\section*{Frobenius--Schur indicator: the role of irreducibility}

\textbf{Statement.} Let $D(R)$ be a unitary irreducible representation, with character $\chi$, of a finite group $G$ of order $|G|$. Then
\begin{equation}
F=\frac{1}{|G|}\sum_{R}\chi(R^2)=+1,\ -1\ \text{or}\ 0
\label{eq:F}
\end{equation}
according as the identity representation lies in the symmetric square (real), lies in the antisymmetric square (pseudoreal), or is absent from both (complex). If $F\neq0$, there is a metric $m$, unique up to a factor, with
\begin{equation}
D(R)\,m=m\,D(R)^*,\qquad m^{\mathsf T}=F\,m .
\label{eq:m}
\end{equation}
The kets $\sum_k|k\rangle m_{ki}$ then transform like the bras $\langle i|$, and $F$ is the $2j$ phase.

\textbf{Assumption examined.} $D$ is irreducible. Take the orbital $E$ level of the NV centre, modelled as an isolated spinless doublet with real basis $(x,y)$. In $C_{3v}$ it has $F=1$ and $m=\mathbf 1$. A magnetic field $B$ along the axis removes the reflections and leaves $C_3$, under which the doublet is reducible. With the model Hamiltonian
\begin{equation}
H=g_L\mu_B B\,L,\qquad L=\begin{pmatrix}0&-i\\ i&0\end{pmatrix},
\end{equation}
the thermal density matrix, an invariant tensor of the level, acquires an antisymmetric part:
\begin{equation}
\rho=\tfrac12\left(\mathbf 1-\xi L\right)+O(\xi^3),\qquad \xi=\frac{g_L\mu_B B}{k_BT}.
\label{eq:rho}
\end{equation}

\textbf{Size.} For an assumed orbital factor $g_L=0.1$, with $B=1$~T and $T=4$~K, the doublet splits by $2g_L\mu_B B=11.6$~$\mu$eV. The antisymmetric part of $\rho$ is $\xi=1.68$\,\% of the symmetric part, to first order.

\textbf{Proof of the statement.} Let $R$ act on $d\times d$ matrices by $M\mapsto DMD^{\mathsf T}$, where $d$ is the dimension of $D$. The group average of this map projects onto the invariant matrices. Let $n_s$ and $n_a$ count the independent symmetric and antisymmetric ones. The trace of the average, without and with a prior transposition of $M$, gives
\begin{equation}
n_s+n_a=\frac1{|G|}\sum_R\chi(R)^2,\qquad
n_s-n_a=\frac1{|G|}\sum_R\chi(R^2)=F,
\label{eq:n}
\end{equation}
because the transposed map has trace $\sum_{ij}D_{ij}D_{ji}=\chi(R^2)$. Since $D$ is unitary, invariance of $M$ means $DM=MD^*$. Here irreducibility enters: by Schur's lemma $n_s+n_a\le1$. The pair $(n_s,n_a)$ is therefore $(1,0)$, $(0,1)$ or $(0,0)$, which proves \eqref{eq:F} and \eqref{eq:m}.

\textbf{Proof of the correction.} For $E$ in $C_{3v}$, \eqref{eq:n} gives
\begin{equation}
n_s+n_a=\frac{4+1+1}{6}=1,\qquad F=\frac{2-1-1+3\cdot2}{6}=1 .
\end{equation}
For the same matrices restricted to $C_3$,
\begin{equation}
n_s+n_a=\frac{4+1+1}{3}=2,\qquad F=\frac{2-1-1}{3}=0 .
\end{equation}
Thus $n_s=n_a=1$: $F=0$ now signals two invariants of opposite symmetry instead of none. They are $\mathbf 1$ and $L$, since both commute with the threefold rotation. The reflection $\mathrm{diag}(1,-1)$ reverses $L$ and so excludes it in $C_{3v}$.

Because $D$ is real, $\rho$ transforms as $D\rho D^{\mathsf T}$. From $L^2=\mathbf 1$ and $\operatorname{tr}L=0$,
\begin{equation}
\rho=\frac{e^{-\xi L}}{\operatorname{tr}e^{-\xi L}}
=\frac{\cosh\xi\,\mathbf 1-\sinh\xi\,L}{2\cosh\xi}
=\tfrac12\left(\mathbf 1-\tanh\xi\,L\right).
\end{equation}
Expanding $\tanh\xi=\xi+O(\xi^3)$ gives \eqref{eq:rho}. Since $L^{\mathsf T}=-L$, the relation $\rho^{\mathsf T}=\rho$ that holds in $C_{3v}$ is replaced by
\begin{equation}
\rho^{\mathsf T}-\rho=\xi L+O(\xi^3).
\end{equation}

The size of the antisymmetric part of $\rho$ relative to the symmetric part is plotted against temperature for $g_L=0.1$ and $B=1$~T, in full ($\tanh\xi$) and to first order ($\xi$). The two curves merge at high temperature and separate near $\xi=1$, at $T=0.0672$~K. Below this temperature the full result levels off towards 100\,\%, while the first-order one keeps growing as $1/T$.

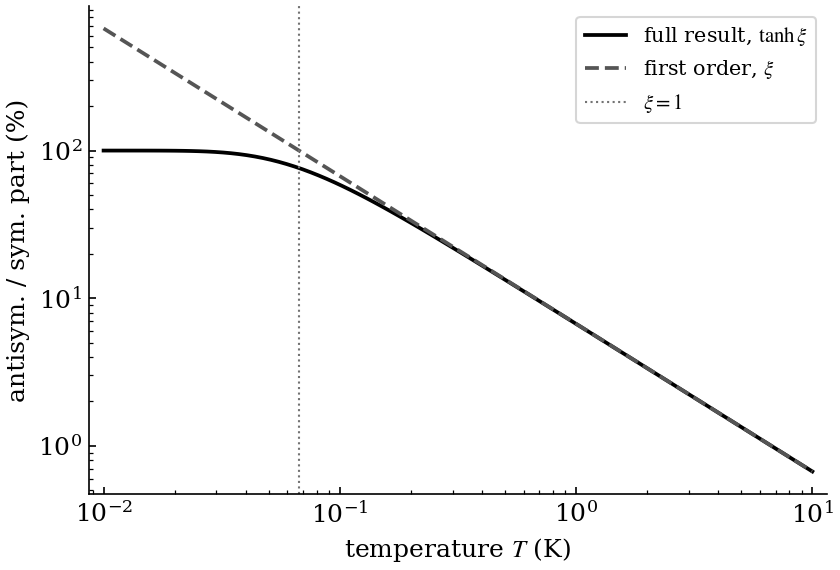

